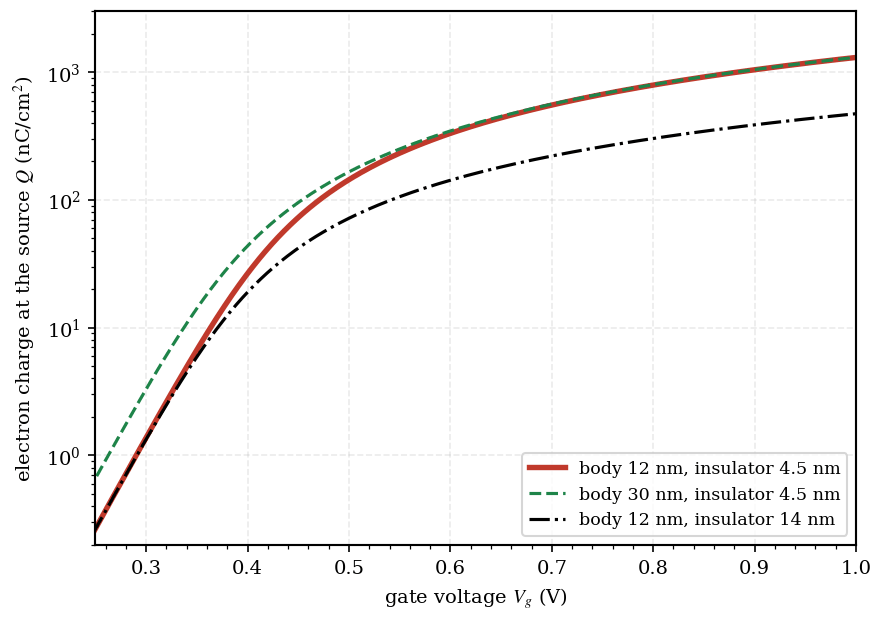

**The need.** A transistor has an undoped, silicon-like body between two gates that are tied together. It works at 350 K, and the gate metal is already fixed. Its electron charge $Q$ at the source must be at most 2 nC/cm² at a gate voltage of $V_g = 0.30$ V (off) and at least 800 nC/cm² at 0.90 V (on). Choose one of the three calculated designs.

**Step 1: the off state selects the body.** Go up from 0.30 V. The solid red and black dash-dotted curves lie together, although one insulator is three times as thick as the other. With so few electrons, almost no voltage drops across the insulator of this long-channel device, so its thickness hardly matters.

The green dashed curve has the thicker body. Read its charge at 0.30 V and divide by the red value: the ratio is close to $30/12 = 2.5$. The sparse electrons fill the whole body almost evenly, so more thickness means proportionally more charge. Compare your green reading with the limit of 2 nC/cm²: the 30 nm body is out.

**Step 2: the on state selects the insulator.** Now go to 0.90 V. The curves have regrouped: red has left black and joined green. The electrons now crowd towards the two surfaces, and any further charge has to be drawn in through the insulators, as on the plates of a capacitor. Body thickness has almost dropped out, and a thin insulator gives more charge per volt. Black stays well below 800 nC/cm², so the 14 nm insulator is out.

**Choice: body 12 nm, insulator 4.5 nm.**

**Step 3: the margin.** In the on state, red lies just above the $10^3$ line, at least 25 % over the need. This is a margin within the model: its Boltzmann statistics are no longer accurate for the dense electrons at the surfaces, so a final design should recheck it.

In the off state, red reads about 1.4 nC/cm². The limit is higher by a factor of $2/1.4 \approx 1.4$, which can be spent in one of two ways:

- **On body thickness.** Since charge is proportional to thickness here, the body could grow to about $12 \times 2/1.4 \approx 17$ nm.
- **On gate voltage.** On the straight part of the red curve, a factor of ten in charge takes about 70 mV. The margin is therefore $70 \times \log_{10}(2/1.4) \approx 11$ mV.

The second number is the one to watch. An error of only 11 mV in the off voltage uses up the whole margin, and neither thickness can make the straight part steeper: all three curves rise there with the same slope, $\ln(10)\,k_BT/e$ per decade, where $k_B$ is Boltzmann's constant, $T$ the temperature and $e$ the elementary charge.

The calculation behind this took 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
